# Pumping-limited degassing of a Sieverts wall

**The lines under comment.** A metal wall of volume $V_w$ holds $c$ hydrogen atoms per unit volume, uniformly, and is in equilibrium with H₂ gas at pressure $p=(c/K_s)^2$. A pump of constant speed $S$ removes the gas. With $c=c_0$ and $p=p_0=(c_0/K_s)^2$ at $t=0$,

$$c=\frac{c_0}{1+t/\tau},\qquad p=\frac{p_0}{(1+t/\tau)^2},\qquad \tau=\frac{kT_gV_wK_s^2}{2Sc_0}.$$

At long times $p$ falls as $1/t^2$, however fast diffusion is.

**Conventions.** $S$ is the volume of gas removed per unit time, measured at the pressure $p$ and temperature $T_g$ of the gas beside the wall. The gas is ideal, consists of H₂ and has the constant temperature of the wall, so $T=T_g$. No hydrogen enters through the outer face, a leak or the pump. Exchange at the inner face is fast enough to keep the surface and the gas in equilibrium.

## Comment 1, beside "$p=(c/K_s)^2$": where the square comes from

**Problem 1.** Hydrogen atoms occupy equivalent, independent sites in the metal, $N_s$ per unit volume, with at most one atom per site and $c\ll N_s$. Derive the pressure in equilibrium with $c$.

**Solution.** Let $n$ atoms occupy $N$ sites. Counting the arrangements with Stirling's formula gives the entropy

$$k\left[N\ln N-n\ln n-(N-n)\ln(N-n)\right].$$

Its derivative with respect to $n$ is $k\ln[(N-n)/n]$. If an occupied site has free energy $\varepsilon$, the chemical potential of an atom is therefore

$$\mu_{\rm H}=\varepsilon+kT\ln\frac{n}{N-n}\;\to\;\varepsilon+kT\ln\frac{c}{N_s}\qquad(c\ll N_s).$$

For the ideal gas, $\mu_{\rm H_2}=\mu^\circ+kT\ln(p/p^\circ)$, where $\mu^\circ$ belongs to the reference pressure $p^\circ$ and is counted from the same energy zero as $\varepsilon$. One molecule supplies two atoms, so equilibrium requires $\mu_{\rm H_2}=2\mu_{\rm H}$. Solving for $c$,

$$c=K_s\sqrt p,\qquad K_s=\frac{N_s}{\sqrt{p^\circ}}\exp\frac{\mu^\circ/2-\varepsilon}{kT}.$$

This is Sieverts' law. The square in $p=(c/K_s)^2$ records that two atoms must meet to leave as one molecule. At constant temperature $K_s$ is constant, so halving the content divides the equilibrium pressure by four.

## Comment 2, beside "$2S$": atoms in the wall, molecules in the pump

**Problem 2.** Neglect the hydrogen held in the gas space. Set up the balance of atoms and solve it. Then find how the formula changes if the dissolved hydrogen is counted in molecules.

**Solution.** The pump removes a gas volume $S\,dt$ in the time $dt$. This volume contains $pS\,dt/(kT_g)$ molecules, hence twice as many atoms. The wall loses those atoms:

$$V_w\frac{dc}{dt}=-\frac{2Sp}{kT_g}=-\frac{2S}{kT_gK_s^2}\,c^2 .$$

Put $a=2S/(kT_gV_wK_s^2)$. Division by $-c^2$ turns the balance into

$$\frac{d}{dt}\frac1c=a,\qquad \frac1c=\frac1{c_0}+at,\qquad c=\frac{c_0}{1+ac_0t}.$$

Thus $\tau=1/(ac_0)$, as stated above. The reciprocal content grows linearly in time, and its slope $a$ does not contain the initial content.

The total number of atoms pumped checks that the solution conserves atoms:

$$\int_0^\infty\frac{2Sp}{kT_g}\,dt=\frac{2Sp_0\tau}{kT_g}\int_0^\infty\frac{dy}{(1+y)^2}=\frac{2Sp_0\tau}{kT_g}=V_wc_0 .$$

The pump collects precisely the initial inventory.

Now count pairs of atoms: $c'=c/2$ and $K_s'=K_s/2$, so that $c'=K_s'\sqrt p$. Then

$$\frac{2c_0}{K_s^2}=\frac{2(2c_0')}{(2K_s')^2}=\frac{c_0'}{K_s'^2},\qquad c'=\frac{c_0'}{1+Sc_0't/(kT_gV_wK_s'^2)} .$$

The factor 2 has disappeared from the formula, while $\tau$ has kept its value. A solubility quoted per molecule therefore belongs in the second form, and one quoted per atom in the first.

## Comment 3, beside "at long times": how long is long

**Problem 3.** Find the local exponent of the pressure decay, the time needed for each halving of the content, and the long-time pressure. How does that pressure depend on $c_0$ and $S$?

**Solution.** On a double logarithmic plot the pressure has the downward slope

$$n(t)=-\frac{d\ln p}{d\ln t}=\frac{2t/\tau}{1+t/\tau}.$$

It equals 1 at $t=\tau$ and $9/5$ at $t=9\tau$, and it tends to 2. A measured slope near 1 is therefore compatible with this law if the time is near $\tau$.

The content falls from $c$ to $c/2$ while $1/c$ grows by $1/c$. This takes the time

$$t_{1/2}(c)=\frac{1}{ac}=\tau\,\frac{c_0}{c}.$$

Each halving takes twice as long as the one before. An exponential decay would give equal halving times.

For $t\gg\tau$ the 1 in the denominator drops out, and

$$\lim_{t\to\infty}pt^2=p_0\tau^2=\left(\frac{kT_gV_wK_s}{2S}\right)^2 .$$

The initial content has cancelled. Two walls that differ in $c_0$ alone approach the same pressure curve. The pump speed enters squared: at a given long time, doubling $S$ divides the pressure by four. One factor of two comes from the faster removal of gas at a given release rate. The other comes from the smaller release rate of a wall that has already been emptied further.

The plot below shows the pressure for a reference wall, for one with ten times its initial content and for one pumped at twice the speed, with $T_g$, $V_w$ and $K_s$ held fixed and with $p_0$ and $\tau$ taken from the reference wall. The two curves for equal $S$ start far apart and merge, while the curve for $2S$ starts with the reference curve and ends parallel to it, lower by a factor approaching 4.

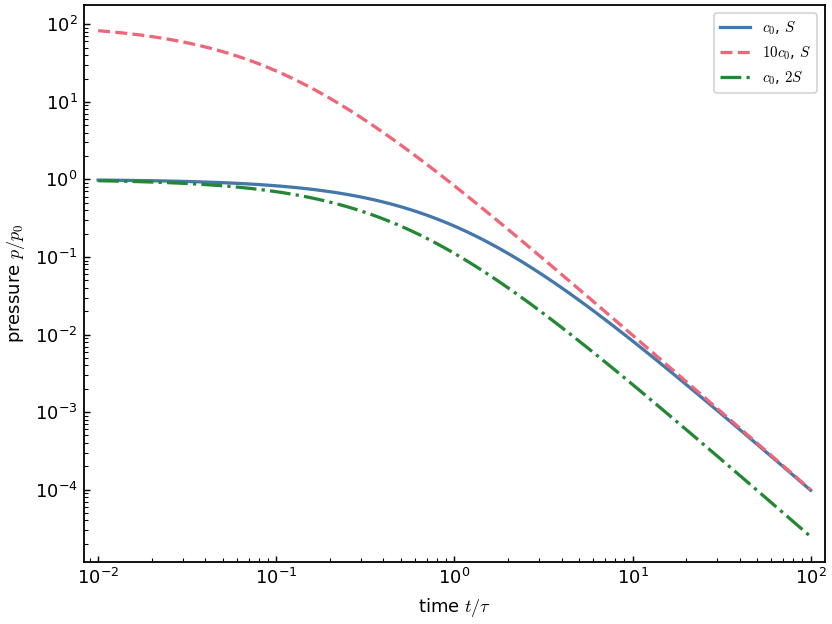

## Comment 4, beside "a wall of volume $V_w$": the gas has an inventory too

**Problem 4.** The gas space has volume $V$ and starts at pressure $p_0$. Include its hydrogen in the balance and find the effect on the $1/t^2$ law.

**Solution.** The gas space contains $2Vp/(kT_g)$ atoms. The pump draws on both stores:

$$\frac{d}{dt}\left(V_wc+\frac{2Vc^2}{kT_gK_s^2}\right)=-\frac{2Sc^2}{kT_gK_s^2}.$$

Let $u=c/c_0$ and $s=t/\tau$, and let $g$ be the initial ratio of atoms in the gas to atoms in the wall:

$$g=\frac{2Vp_0}{kT_gV_wc_0}=\frac{V}{S\tau}.$$

The second form shows that $g$ compares the time $V/S$ for pumping out the gas space with the time $\tau$ for emptying the wall. Dividing the balance by $V_wc_0/\tau$ gives

$$(1+2gu)\frac{du}{ds}=-u^2 .$$

Separation and integration from $u=1$ yield

$$s=\frac1u-1+2g\ln\frac1u .$$

For $g=0$ this is the earlier law. For $g>0$ the logarithm adds time, so the content at a given time is larger than without gas storage. Multiplying by $u$,

$$su=1-u+2gu\ln\frac1u\;\to\;1\qquad(u\to0).$$

Hence $c\to c_0\tau/t$ for any fixed $V$. The stored gas delays the decay but leaves both the exponent and the coefficient of the $1/t^2$ law unchanged.

## Comment 5, beside "however fast diffusion is": what a finite diffusivity changes

**Problem 5.** Replace the uniform wall by a flat slab of thickness $L$ and area $A$, with $V_w=AL$ and constant diffusivity $D>0$. The face $x=0$ is closed, the face $x=L$ is in equilibrium with the gas, and the initial content is uniform. Neglect gas storage. Bound the mean content $\bar c$ at all times and find its long-time limit.

**Solution.** With $c_s=c(L,t)$ the problem reads

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial x^2},\qquad -D\frac{\partial c}{\partial x}\Big|_{L}=bc_s^2,\qquad b=\frac{2S}{AkT_gK_s^2},$$

with zero flux at $x=0$. Here $1/\tau=bc_0/L$.

*The content never rises.* The outflow increases with $c_s$, so the comparison principle for the diffusion equation applies: two solutions that start in order stay in order. The constant $c_0$ lies above the solution, because it would need no outflow. After any delay $h$ we therefore have $c(x,h)\le c(x,0)$, and the ordering carries forward to $c(x,t+h)\le c(x,t)$.

*The flux is largest at the open face.* The flux at $x$ is

$$j(x)=-\int_0^x\frac{\partial c}{\partial t}\,dx'.$$

The integrand is nowhere positive, so $j$ is nonnegative and does not decrease with $x$. Hence $0\le j(x)\le bc_s^2$.

*The gap between surface and mean is bounded.* Integrating $-D\,\partial c/\partial x=j$ from $x$ to $L$ gives

$$0\le c(x)-c_s\le\frac{bc_s^2}{D}(L-x).$$

The mean of $L-x$ over the slab is $L/2$, so

$$c_s\le\bar c\le c_s\left(1+\beta\frac{c_s}{c_0}\right),\qquad \beta=\frac{bLc_0}{2D}=\frac{L^2}{2D\tau}.$$

*The bounds follow.* The slab loses atoms through its open face, so $L\,d\bar c/dt=-bc_s^2$, or

$$\frac{d}{dt}\frac1{\bar c}=\frac{1}{c_0\tau}\left(\frac{c_s}{\bar c}\right)^2 .$$

Since $c_s\le c_0$, the ratio $c_s/\bar c$ lies between $1/(1+\beta)$ and 1. Integration gives

$$\frac{c_0}{1+t/\tau}\;\le\;\bar c\;\le\;\frac{c_0}{1+t/[(1+\beta)^2\tau]} .$$

The left side is the law of the uniform wall. No diffusivity, however large, can empty the wall faster. As $D\to\infty$, $\beta$ vanishes and the two bounds meet.

*The long-time limit.* The upper bound forces $\bar c$, and with it $c_s$, to zero. Then $\bar c/c_s\to1$, the slope of $1/\bar c$ tends to $1/(c_0\tau)$, and

$$\lim_{t\to\infty}t\bar c=c_0\tau=\frac{kT_gV_wK_s^2}{2S}.$$

The diffusivity is absent. For every fixed $D>0$ the pressure has the same long-time form $p_0\tau^2/t^2$. The reason lies in the square: the outflow per unit surface content is $bc_s$, which fades as the wall empties, whereas $D/L$ stays constant. Diffusion thus gains on pumping as time passes.

The profile can be checked directly. The trial form

$$c=\frac{L}{bt}\left(1-\frac{x^2}{2Dt}\right)$$

satisfies the diffusion equation and the condition at $x=L$ in all terms of order $1/t^2$. Its curvature contains $D$, and its leading term does not.

## Comment 6, beside "pumped at speed $S$": the speed of a narrow tube

**Problem 6.** The gas leaves through a tube of radius $r$ and length $\ell\gg r$ at temperature $T_g$. Molecules collide with the tube wall but not with each other, and the wall re-emits them by the cosine law. Every molecule that reaches the far end is removed. Find $S$ for steady flow, with end regions neglected.

**Solution.** In a gas of number density $p/(kT_g)$ and molecular mass $m$, the Maxwell distribution gives the number of molecules striking unit area per unit time:

$$q_{\rm in}=\frac{p}{kT_g}\sqrt{\frac{kT_g}{2\pi m}} .$$

Let $q$ be the emission rate per unit area of tube wall. In steady flow it equals the local arrival rate. Far from the ends a linear profile meets this condition, because contributions from equal distances upstream and downstream average to the local value. With the end regions neglected, $q$ falls from $q_{\rm in}$ to zero with gradient $q_{\rm in}/\ell$.

Consider a cross-section of the tube. A molecule that crosses it at angle $\theta$ to the axis last left the wall at the axial distance $\rho\cot\theta$, where $\rho$ is the distance to the wall measured within the cross-section, back along the projected path. Cosine emission gives a crossing rate $(q/\pi)\cos\theta$ per unit area and solid angle. The uniform part of $q$ cancels between the two directions, and the gradient parts add:

$$\dot N=\frac{2q_{\rm in}}{\pi\ell}\int_0^{\pi/2}\cos^2\theta\,d\theta\int dA\int_0^{2\pi}\rho\,d\varphi .$$

The angular integral is $\pi/4$. For the others, fix a direction and cut the circle into parallel chords at distance $y$ from the centre. A chord of length $2\sqrt{r^2-y^2}$ contributes half its length squared, so

$$\int dA\int_0^{2\pi}\rho\,d\varphi=2\pi\int_{-r}^{r}2(r^2-y^2)\,dy=\frac{16\pi r^3}{3}.$$

Therefore $\dot N=8\pi r^3q_{\rm in}/(3\ell)$. Setting this equal to $Sp/(kT_g)$,

$$S=\frac{8\pi r^3}{3\ell}\sqrt{\frac{kT_g}{2\pi m}} .$$

The pressure has cancelled, which justifies the constant $S$ of the balance under these premises. Since $\tau\propto1/S$, the degassing time scales as $\ell/r^3$. The long-time pressure scales as $1/S^2$, hence as $\ell^2/r^6$.

## Comment 7, beside the whole result: a hot liner behind a narrow tube

**Problem 7.** A model nickel liner at 800 K has an inner area of 0.1 m², a thickness of 0.5 mm and an interior volume of 1000 cm³. It starts with 10²² hydrogen atoms per m³ and is pumped through a tube of radius 1 mm and length 500 mm, also at 800 K. The molecular mass is 2.016 amu. The hydrogen parameters are assumed: an equilibrium content of 3 × 10²² atoms per m³ at 1 Pa, which fixes $K_s$, a diffusivity of 2 × 10⁻⁹ m²/s, and a hard-sphere collision diameter of 0.3 nm for the gas. Treat the liner as a flat slab with a closed outer face. Find the pressure during the bake and the effects of gas storage and finite diffusivity.

**Solution.** *Pump speed.* The tube formula gives $S=$ 12.1 cm³/s. Sieverts' law gives the initial pressure $p_0=$ 0.111 Pa. For hard spheres of diameter $d$ the mean free path is $kT_g/(\sqrt2\,\pi d^2p_0)=$ 249 mm at the start. It exceeds the tube diameter by a factor of 124 and grows as the pressure falls, so the collision-free premise is consistent with the model.

*Time scale.* The metal volume is $V_w=AL=$ 50 cm³, and

$$\tau=\frac{kT_gV_wK_s^2}{2Sc_0}$$

is 2050 s.

*Size of the two corrections.* The gas initially holds $g=$ 0.0402 times as many atoms as the wall. The diffusion parameter is $\beta=L^2/(2D\tau)=$ 0.0305. Both are below one tenth.

*Pressure.* The table lists the uniform-wall law, the result with gas storage from Comment 4, and the bounds for finite diffusivity from Comment 5. For the bounds, $p=(c_s/K_s)^2$ and $\bar c/(1+\beta)\le c_s\le\bar c$ give

$$\frac{p_0}{(1+\beta)^2(1+t/\tau)^2}\le p\le\frac{p_0}{\left(1+t/[(1+\beta)^2\tau]\right)^2}.$$

Each correction is applied alone.

| $t$ (s) | $c/c_0$, law | $p$, law (Pa) | $p$, gas storage (Pa) | $p$, lower bound (Pa) | $p$, upper bound (Pa) |
|---|---|---|---|---|---|
| 10000 | 0.170 | 0.00321 | 0.00337 | 0.00302 | 0.00354 |
| 30000 | 0.0639 | 4.53 × 10⁻⁴ | 4.66 × 10⁻⁴ | 4.27 × 10⁻⁴ | 5.07 × 10⁻⁴ |
| 100000 | 0.0201 | 4.47 × 10⁻⁵ | 4.53 × 10⁻⁵ | 4.21 × 10⁻⁵ | 5.03 × 10⁻⁵ |

*Time to a target.* Solving the law for time gives

$$t=\tau\left(\sqrt{p_0/p}-1\right).$$

The model liner reaches 10⁻⁵ Pa after 2.14 × 10⁵ s. For a target far below $p_0$, a further factor of 100 in pressure makes the total time about ten times as long.

*A wider tube.* Doubling the radius multiplies $S$ by 8 and divides $\tau$ by 8. At 100000 s the law then gives a pressure lower by a factor of 61.8, against the long-time factor of $8^2=64$. A higher diffusivity at the same $K_s$ brings no such gain: it moves the wall towards the uniform-wall law, whose pace is set by the tube.